Grain size at which boundary grooves open a gold film on SiO₂

Problem

A gold film on SiO₂ has the thickness h = 50 nm. Five pieces of it are annealed to different grain radii R, and a profiler records on each the height y from groove root to grain crown. All readings are made for this exercise, and the values inferred from them belong to the model film.

R (nm) | y (nm)
200 | 12
400 | 25
600 | 42
800 | 57
1000 | 71

Each y has the standard error σ = 1 nm, rounding included. The tip does not reach the root, so every y falls short of the true relief H by the same unknown length w. The thickness is read at a wide step, without this shortfall, and has the standard error σ_h = 1 nm. A separate series finds that the grooves first reach the oxide at R_op = 1300 nm, with the standard error σ_op = 100 nm.

In addition, all heights, h included, share a relative calibration error ε_v with standard deviation σ_v = 3 %. All radii share a relative calibration error ε_l with standard deviation σ_l = 2 %; the tabulated radii have no other error. The errors are independent and Gaussian with zero mean, and are to be propagated to first order.

Model: each grain is a circular cylinder on a flat, rigid substrate, and its whole vertical wall counts as a boundary shared with an identical neighbour. The boundaries stay in place while surface diffusion brings the axially symmetric top to equilibrium at the constant grain volume πR²h. The surface energy γ_s and the boundary energy γ_gb, both per unit area, are isotropic and the same in all pieces, with 0 < γ_gb < 2γ_s. The model contains no elastic energy.

(a) Derive the equilibrium shape and the radius R_c at which the grooves reach the substrate.
(b) Infer w and the ratio ρ = γ_gb/γ_s from the table.
(c) Predict R_c.
(d) Derive the errors of ρ and R_c.
(e) Infer ρ from R_op and compare the two determinations.

Solution

(a) Shape and opening condition

In equilibrium the chemical potential is uniform over the top, so its mean curvature is constant. An axially symmetric surface of constant mean curvature that is smooth on the axis is a spherical cap. Let b be the angle between the cap and the substrate plane at the grain edge, and put t = tan(b/2), with 0 < t < 1. The sphere has the radius R/sin b, and the crown stands above the root by

H = R(1 − cos b)/sin b = Rt.  (1)

The cap has the area A = π(R² + H²) = πR²(1 + t²) and the volume V = πH(3R² + H²)/6. Let e be the film thickness left under the root. Volume conservation, πR²h = πR²e + V, gives

e = h − Rf,
f = t(3 + t²)/6 = (2 − 3 cos b + cos³b)/(3 sin³b).  (2)

Thus Rf is the depth of the root below the original flat surface.

Each grain owns half of a boundary of area 2πRe. While e > 0 the area of contact with the oxide is constant, and the interface energy drops out. The remaining energy is

E = γ_s πR²(1 + t²) + γ_gb πR(h − Rf),

with the derivative

dE/dt = πR²[2γ_s t − γ_gb(1 + t²)/2].

The second derivative, πR²(2γ_s − γ_gb t), is positive in the stated range. The zero of dE/dt is therefore the minimum:

ρ = 4t/(1 + t²) = 2 sin b, or sin b = γ_gb/(2γ_s).  (3)

The angle depends on neither R nor h, so the groove depth grows in proportion to R. Setting e = 0 in (2) gives

R_c = h/f = 3h sin³b/(2 − 3 cos b + cos³b).  (4)

For h < Rf, that is R > R_c, the energy is still falling when the root touches the oxide, and the film opens.

Multiplying both energies by one factor multiplies E by that factor and leaves its minimum in place. The shape data hence determine the ratio ρ and neither energy separately.

(b) Inversion of the table

By (1) the readings follow the straight line y = tR − w. Let R̄ and ȳ be the means of the five entries, and S = Σ(R_i − R̄)². Minimising the sum of squared residuals gives

t = Σ(R_i − R̄)y_i/S,  w = tR̄ − ȳ.

The slope is a linear combination of independent readings with the weights (R_i − R̄)/S. The squares of these weights sum to 1/S. The weights themselves sum to zero, so t and ȳ are uncorrelated. The standard errors due to scatter are then

σ_t = σ/√S,  σ_w = σ√(1/5 + R̄²/S).

With R̄ = 600 nm, ȳ = 41.4 nm and S = 4.00 × 10⁵ nm²,

t = 0.0750 ± 0.0016,  w = 3.6 ± 1.0 nm.

The residuals r_i = y_i − (tR_i − w) are 0.6, -1.4, 0.6, 0.6 and -0.4 nm. They give χ² = Σr_i²/σ² = 3.2. For three degrees of freedom χ² has the mean 3 and the standard deviation √6, so the data are consistent with a single angle for all five pieces. From b = 2 arctan t and (3),

b = 8.58°,  ρ = 0.298.

(c) Opening radius

Equation (2) gives f = 0.0376, and (4) gives

R_c = 1331 nm,

a grain diameter of 53.2 film thicknesses.

The fit presupposed closed films. In the coarsest piece the relief is H = 75.0 nm, which exceeds h, but the material removed from the groove has raised the crown. The thickness under the root is still e = 12.4 nm, so all five pieces are closed. At opening the relief is R_c t = 6h/(3 + t²) = 99.8 nm.

The relief H rises with the grain radius about twice as fast as the thickness e under the root falls, and the readings y follow a parallel line lower by w = 3.6 nm. The lines are drawn for h = 50 nm and the fitted t = 0.0750. They hold only up to R_c = 1331 nm, beyond the coarsest piece, where e reaches zero and the film opens.

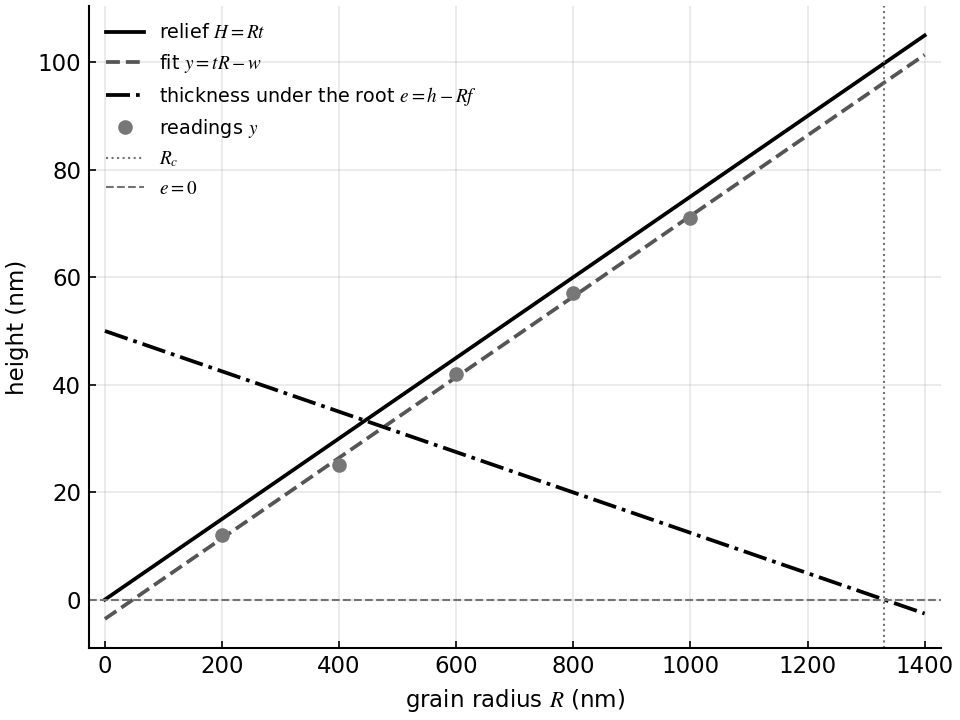

(d) Propagation of errors

Let η_t and η_h be the relative errors of slope and thickness due to scatter. The slope is a height divided by a radius, so the full relative errors are

δt/t = η_t + ε_v − ε_l,  δh/h = η_h + ε_v.

Logarithmic differentiation of (3) and (2) gives

d ln ρ/d ln t = (1 − t²)/(1 + t²) = cos b,
K = d ln f/d ln t = 3(1 + t²)/(3 + t²).

Here cos b = 0.9888 and K = 1.0037. Since δR_c/R_c = δh/h − K δt/t, it follows that

δρ/ρ = (η_t + ε_v − ε_l) cos b,  (5)
δR_c/R_c = η_h − Kη_t + (1 − K)ε_v + Kε_l.  (6)

The terms within each equation are independent and add in quadrature. Their standard deviations are:

Source | in ρ (%) | in R_c (%)
Scatter of y | 2.08 | 2.12
Reading of h | 0 | 2.00
Vertical calibration | 2.97 | 0.01
Lateral calibration | 1.98 | 2.01
Total | 4.13 | 3.54

The results are

ρ = 0.298 ± 0.012,  R_c = 1331 ± 47 nm.

The vertical calibration is the largest contribution for ρ and the smallest for R_c. It stretches h and f together, and in their quotient it survives with the coefficient 1 − K = −2t²/(3 + t²).

Omitting w would add a systematic error. Because ΣR_i r_i = 0, a line forced through the origin has the slope

t′ = ΣR_i y_i/ΣR_i² = t − wΣR_i/ΣR_i² = 0.0701.

This would raise R_c by 7.0 %, more than its total standard error.

(e) Inversion of the opening radius

Mark the values inferred from R_op with the index 2. Equation (4) gives f₂ = h/R_op = 0.0385, and (2) becomes the cubic t₂³ + 3t₂ = 6f₂. Its left side increases monotonically, so there is one real root. The substitution t₂ = 2 sinh u turns the cubic into sinh 3u = 3f₂, whence

t₂ = 2 sinh[(1/3) arsinh(3h/R_op)] = 0.0768.

With η_op the relative reading error of R_op and K₂ the value of K at t₂,

δt₂/t₂ = (η_h − η_op + ε_v − ε_l)/K₂.

Multiplying by cos b₂ gives the relative error of ρ₂, and (3) yields

ρ₂ = 0.305 ± 0.026.

The two determinations share the calibration errors, which must be combined before squaring. The variance of the difference t₂ − t is

σ_Δ² = σ_t² + (t₂/K₂)²[(σ_h/h)² + (σ_op/R_op)²] + (t₂/K₂ − t)²(σ_v² + σ_l²).

The difference is t₂ − t = 0.0018, with σ_Δ = 0.0063. The relief of the closed films and the radius at which the film opens thus agree within one standard error on a single ratio γ_gb/γ_s, and the relief gives it with the smaller error.